# How much etch product can pile up in a deep hole under Knudsen flow?

## Question

Fluorine atoms enter a deep, tungsten-lined hole and react on its wall, $\mathrm{W}+6\,\mathrm{F}\to\mathrm{WF_6}$. I take the gas to be so dilute that the molecules collide with the wall and not with each other. The product is heavier and slower than the reactant, and it has to leave through the same opening.

Does its concentration at the bottom grow without limit as I make the hole deeper or the wall more reactive, or is there a ceiling? If there is one, how is it derived, and does it depend on first-order kinetics or on treating the hole as a long tube with a diffusion coefficient?

## Answer

There is a ceiling. If each reactant molecule consumed yields $n$ molecules of a non-reacting product, then under the premises below the number densities at every point of the structure obey

$$c_P=n\sqrt{\frac{M_P}{M_R}}\,(c_0-c_R)\;\le\; n\sqrt{\frac{M_P}{M_R}}\;c_0 .$$

Here $R$ and $P$ label reactant and product, $M_R$ and $M_P$ are their molecular masses, and $c_0$ is the reactant density in the gas supplying the structure. The proof needs neither a rate law nor a diffusion coefficient. I first derive it from the free flights of the molecules, then obtain it again from the diffusion equations of a long tube, and finally put in numbers for your hole.

### 1. Premises

1. **Steady state.** The structure is a cavity of fixed shape, bounded by a solid wall and a flat mouth. Densities and fluxes are time averages; they are bounded and do not change with time.
2. **Knudsen flow.** Molecules fly in straight lines at constant speed from one boundary point to another. They neither collide nor react in the gas.
3. **Supply.** The reactant entering through the mouth is that of a Maxwellian gas at rest, with density $c_0$ and temperature $T$. No product enters, and a molecule that leaves through the mouth does not return. This is the meaning of "no product outside".
4. **Reaction.** A reactant molecule striking the wall at $\mathbf r$ is consumed with probability $s(\mathbf r)$ and is otherwise re-emitted there. For each one consumed, $n$ product molecules on average are released at the same place. The number $n$ may be a fraction, and it is the same everywhere.
5. **Inert product.** Every product molecule striking the wall is re-emitted where it struck.
6. **Diffuse, thermal emission.** The whole wall is at the temperature $T$. Every molecule leaving it, newly formed product included, belongs to a half-Maxwellian distribution at $T$, so that the emitted flux follows the cosine law.
7. **Open cavity.** There are a number of flights $N$ and a probability $p<1$ such that a non-reacting molecule, started from any wall point, is still inside after $N$ flights with probability at most $p$.

The function $s(\mathbf r)$ stands for whatever value the reaction probability takes in the steady state. It may vary along the wall and may depend on the local coverage or on the local fluxes of either species.

### 2. What a boundary element emits

For species $i=R,P$, the normalised Maxwell distribution and the mean speed are

$$\phi_i(v)=\left(\frac{M_i}{2\pi k_BT}\right)^{3/2}e^{-M_iv^2/2k_BT},\qquad \bar v_i=\sqrt{\frac{8k_BT}{\pi M_i}},$$

with $k_B$ Boltzmann's constant. Two Gaussian integrals will be needed:

$$\int_0^\infty\phi_i\,v^2\,dv=\frac1{4\pi},\qquad \int_0^\infty\phi_i\,v^3\,dv=\frac{\bar v_i}{4\pi}.\tag{1}$$

Let $f_i$ be the number of molecules per unit volume of space and of velocity space. By premises 3 and 6, the molecules moving from a boundary element into the cavity have $f_i=A\,\phi_i(v)$, with an amplitude $A$ independent of direction. Measure the angle $\theta$ from the normal pointing into the cavity. Since $\int\cos\theta\,d\Omega=\pi$ over a hemisphere, the number emitted per unit area and time is

$$B_i=A\int_0^\infty\phi_i\,v^3\,dv\int\cos\theta\,d\Omega=\frac{A\,\bar v_i}{4}.$$

An element that emits the flux $B_i$ therefore launches the distribution

$$f_i=\frac{4B_i}{\bar v_i}\,\phi_i(v).\tag{2}$$

The mouth counts as one more emitting surface. There $A=c_0$ for the reactant and $A=0$ for the product, so

$$B_R=\Gamma_0\equiv\frac{c_0\bar v_R}{4},\qquad B_P=0\qquad\text{on the mouth.}\tag{3}$$

### 3. Densities and arrival rates

Stand at a point $\mathbf x$ and look in the direction $\boldsymbol\Omega$. Call the first boundary point that you see $\mathbf y(\mathbf x,\boldsymbol\Omega)$. The molecules arriving along this line of sight were emitted at $\mathbf y$. Without collisions or forces, $f_i$ is constant along a trajectory (Liouville's theorem), so they still have the distribution (2), with $B_i$ evaluated at $\mathbf y$.

The density is the integral of $f_i$ over all velocities. The first integral in (1) takes care of the speeds and leaves

$$c_i(\mathbf x)=\frac{4}{\bar v_i}\cdot\frac1{4\pi}\int B_i(\mathbf y)\,d\Omega ,\tag{4}$$

where the directions cover the full sphere. The flux $G_i$ arriving at a wall point $\mathbf r$ carries an extra factor $v\cos\theta$. The second integral in (1) then gives

$$G_i(\mathbf r)=\frac1\pi\int B_i(\mathbf y)\cos\theta\,d\Omega ,\tag{5}$$

where the directions cover the hemisphere facing the cavity.

Thus both $c_i\bar v_i/4$ and $G_i$ are averages of the emitted flux over the visible boundary. In each case the weights are non-negative and add up to one. They are fixed by the geometry and contain no mass, so **they are the same for the two species**.

### 4. A combination that the reaction leaves unchanged

By premises 4 and 5, what leaves a wall element is related to what arrives by

$$B_R=(1-s)\,G_R,\qquad B_P=G_P+n\,s\,G_R .\tag{6}$$

Multiply the first equation by $n$ and add the second. The terms containing $s$ cancel:

$$nB_R+B_P=nG_R+G_P .\tag{7}$$

Define $U=nB_R+B_P$, which counts emitted product together with the product that the emitted reactant could still make. Equation (5) is linear and has the same weights for both species, so the right side of (7) is the cosine-weighted average of $U$. Together with (3), this gives a closed problem:

$$U(\mathbf r)=\frac1\pi\int U(\mathbf y)\cos\theta\,d\Omega\quad\text{on the wall},\qquad U=n\Gamma_0\quad\text{on the mouth.}\tag{8}$$

The reaction probability has disappeared. Equation (8) is the problem that a single non-reacting gas would pose if it were fed through the mouth with the flux $n\Gamma_0$.

### 5. The combination is uniform

The constant $U=n\Gamma_0$ solves (8), because the weights add up to one. To see that there is no other bounded solution, put $w=U-n\Gamma_0$. This difference vanishes on the mouth, so on the wall it obeys

$$w=Kw,\qquad (Kw)(\mathbf r)\equiv\frac1\pi\int_{\mathbf y\ \text{on wall}}w(\mathbf y)\cos\theta\,d\Omega .$$

The weight $\cos\theta\,d\Omega/\pi$ is also the probability that a diffusely emitted molecule leaves $\mathbf r$ into $d\Omega$. Hence $K$ applied to the constant function $1$ is the probability that the next flight ends on the wall. Likewise $K^N1$ is the probability that $N$ successive flights of a non-reacting molecule all end on the wall, and premise 7 says that $K^N1\le p$.

Iterating $w=Kw$ gives $w=K^Nw$. Since the weights are non-negative,

$$|w|\le K^N|w|\le p\,\sup|w| .$$

Taking the supremum on the left yields $(1-p)\sup|w|\le0$. With $p<1$ this forces $w=0$, and so

$$nB_R+B_P=n\Gamma_0\qquad\text{on the whole boundary.}\tag{9}$$

### 6. The relation between the densities, and the ceiling

Use (4) for each species and form the same combination:

$$n\,\bar v_Rc_R+\bar v_Pc_P=\frac1\pi\int U(\mathbf y)\,d\Omega=4n\Gamma_0=n\,\bar v_Rc_0 .$$

Both species have the same temperature, so $\bar v_R/\bar v_P=\sqrt{M_P/M_R}$. Solving for the product density gives, at every point of the cavity,

$$\boxed{\,c_P(\mathbf x)=\eta\,\bigl[c_0-c_R(\mathbf x)\bigr],\qquad \eta\equiv n\sqrt{\frac{M_P}{M_R}}\,}\tag{10}$$

A density cannot be negative. From $c_R\ge0$ follows the ceiling

$$\boxed{\,c_P\le\eta\,c_0\,}\tag{11}$$

The factor $n$ converts a flux of consumed reactant into a flux of product. The square root converts fluxes into densities: by (4), a given flux of slower molecules corresponds to a proportionally higher density. The shape of the cavity and the reaction probability determine how far $c_R$ falls, and hence how closely $c_P$ approaches the ceiling, but they do not enter the ceiling itself.

Three consequences follow.

**The arrival rate of product is bounded too.** Inserting (9) into (5) gives $G_P=n(\Gamma_0-G_R)\le n\Gamma_0$. This bound contains no mass ratio.

**The total density lies between $c_0$ and $\eta c_0$.** From (10),

$$c_R+c_P=\eta\,c_0+(1-\eta)\,c_R .\tag{12}$$

Since $c_P\ge0$, equation (10) also implies $c_R\le c_0$. As $c_R$ runs from $c_0$ down to zero, the total runs linearly from $c_0$ to $\eta c_0$. Depletion of the reactant raises the total density if $\eta>1$ and lowers it if $\eta<1$.

**A second loss channel does not break the ceiling.** Relax premise 4 so that the reactant is also lost with a probability $s'$, where $s+s'\le1$, into something that takes no further part in the chemistry. Then $B_R=(1-s-s')G_R$, and the right side of (7) acquires the term $-ns'G_R\le0$. The equation $w=Kw$ becomes $w\le Kw$. Iterating it $jN$ times gives $w\le p^{\,j}\sup|w|$ for every positive integer $j$, so $w\le0$. Equation (10) turns into the inequality $c_P\le\eta(c_0-c_R)$, and (11) still holds.

### 7. The same result from the diffusion equations

Now take a circular hole of diameter $d$ and depth $L$, with the depth coordinate $z$ running from the mouth, $z=0$, to the floor, $z=L$. The diffusion model replaces the line-of-sight transport of section 3 by two premises. First, each species has a single density $c_i(z)$ in each cross-section and obeys Fick's law with Knudsen's coefficient for a long, diffusely reflecting circular tube:

$$J_i=-D_i\,c_i',\qquad D_i=\frac{d\,\bar v_i}{3}.$$

A prime on a density means $d/dz$, and the flux $J_i$ is positive towards the floor. Second, the densities at the mouth are set to the outside values, $c_R(0)=c_0$ and $c_P(0)=0$.

Let $q(z)$ be the number of reactant molecules consumed per unit area and time on the side wall, and $q_f$ the same quantity on the floor. No rate law is needed yet. A slice of thickness $dz$ has the wall area $\pi d\,dz$ and the volume $\pi d^2dz/4$, whose ratio is $4/d$. The steady balances of the slice are

$$D_Rc_R''=\frac4d\,q,\qquad D_Pc_P''=-\frac{4n}{d}\,q ,\tag{13}$$

and those of the floor are

$$-D_Rc_R'(L)=q_f,\qquad D_Pc_P'(L)=n\,q_f .\tag{14}$$

For the combination $\Psi=nD_Rc_R+D_Pc_P$, equations (13) give $\Psi''=0$ and equations (14) give $\Psi'(L)=0$. So $\Psi$ is constant and equal to its value at the mouth, $nD_Rc_0$. Therefore

$$c_P=n\,\frac{D_R}{D_P}\,(c_0-c_R).$$

The geometric factor $d/3$ cancels in $D_R/D_P=\sqrt{M_P/M_R}$, and this is (10) again.

This form shows why depth cannot defeat the ceiling. The condition $\Psi'=0$ reads $J_P=-nJ_R$: through every cross-section, the outgoing product flux is $n$ times the incoming reactant flux. The same tube impedes both, and the reactant's density drop, which drives the inward flux, cannot exceed $c_0$.

To find how closely the ceiling is approached, we do need a rate law. Take a constant reaction probability $s>0$ and the arrival rate $c_R\bar v_R/4$ of a locally Maxwellian gas, so that $q=s\,\bar v_Rc_R/4$ on both side wall and floor. The reactant equations become

$$c_R''=\kappa^2c_R,\qquad c_R'(L)=-b\,\kappa\,c_R(L),\qquad \kappa=\frac{\sqrt{3s}}{d},\qquad b=\frac{\sqrt{3s}}{4}.$$

The function $\cosh\kappa(L-z)+b\sinh\kappa(L-z)$ satisfies the differential equation and the floor condition. Normalising it at the mouth gives

$$\frac{c_R(z)}{c_0}=\frac{\cosh\kappa(L-z)+b\sinh\kappa(L-z)}{\cosh\kappa L+b\sinh\kappa L}.\tag{15}$$

On the floor the numerator is $1$, while the denominator grows without bound with $\kappa L$. In this model $c_P(L)$ therefore tends to $\eta c_0$ as the hole deepens, so no smaller constant could replace $\eta$ in (11).

### 8. Numbers for WF₆ in a tungsten-lined hole

Let $\mathrm{W}+6\,\mathrm{F}\to\mathrm{WF_6}$ be the sole wall reaction of the model. Six atoms are consumed per molecule formed, so $n=1/6$. With masses of 18.998 amu for F and 183.84 amu for W, the product has a mass of 297.83 amu. The factor $\sqrt{M_P/M_R}$ is 3.96, and the ceiling factor $\eta$ is **0.660**.

Take a temperature of 300 K and a fluorine-atom pressure $p_0$ of 1 Pa in the supply gas. Then $c_0=p_0/k_BT$ is 2.41 × 10²⁰ m⁻³, and the WF₆ density cannot exceed **1.59 × 10²⁰ m⁻³** in any cavity that meets the premises.

For the profile, use the diffusion model with a diameter of 50 nm, a depth of 1000 nm and an assumed reaction probability $s$ of 0.01 per collision. The profile belongs to this model and is not a property of tungsten. The mean speeds are 578 m/s for F and 146 m/s for WF₆, giving diffusion coefficients of 0.0964 cm²/s and 0.0243 cm²/s. The parameter $\kappa L$ is 3.46 and $b$ is 0.0433. Equations (15) and (10) give:

| $z/L$ | F: $c_R/c_0$ | WF₆: $c_P/c_0$ | Total: $(c_R+c_P)/c_0$ |
|---|---|---|---|
| 0 | 1 | 0 | 1 |
| 1/8 | 0.649 | 0.231 | 0.881 |
| 1/4 | 0.422 | 0.381 | 0.804 |
| 1/2 | 0.182 | 0.540 | 0.722 |
| 1 | 0.060 | 0.620 | 0.680 |

The floor value can be checked without (10). Integrating the product equation in (13) from $z$ to $L$ with the floor condition (14), and then from $0$ to $L$ with $c_P(0)=0$, gives

$$c_P(L)=\frac{n}{D_P}\left[L\,q_f+\frac4d\int_0^L z\,q(z)\,dz\right].$$

With $q$ taken from (15), numerical integration yields 0.620 for $c_P(L)/c_0$, in agreement with the table.

The WF₆ density on the floor is thus 1.50 × 10²⁰ m⁻³, or 94.0 % of the ceiling. Doubling the depth raises it to 99.8 % of the ceiling. Although WF₆ is slower than F by a factor of 3.96, six atoms are spent on each molecule, so $\eta<1$: the product density stays below the fluorine density of the supply gas at every depth, and the total density falls towards the floor.

The depth $L$ is varied in the plot, which shows the WF₆ density on the floor from (15) and (10) for a fixed diameter of 50 nm and four assumed reaction probabilities, including the $s$ of 0.01 used above. A more reactive wall brings the rise to smaller depths, but every curve levels off at the same ceiling, $c_P/c_0=\eta$ = 0.660, once $L$ is several times $1/\kappa=d/\sqrt{3s}$.

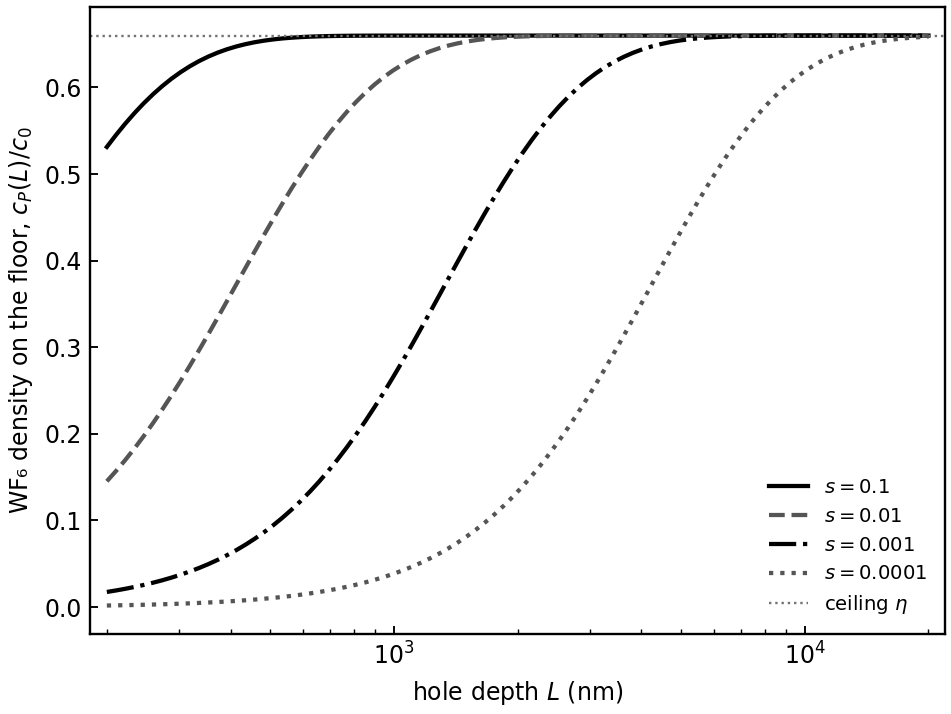

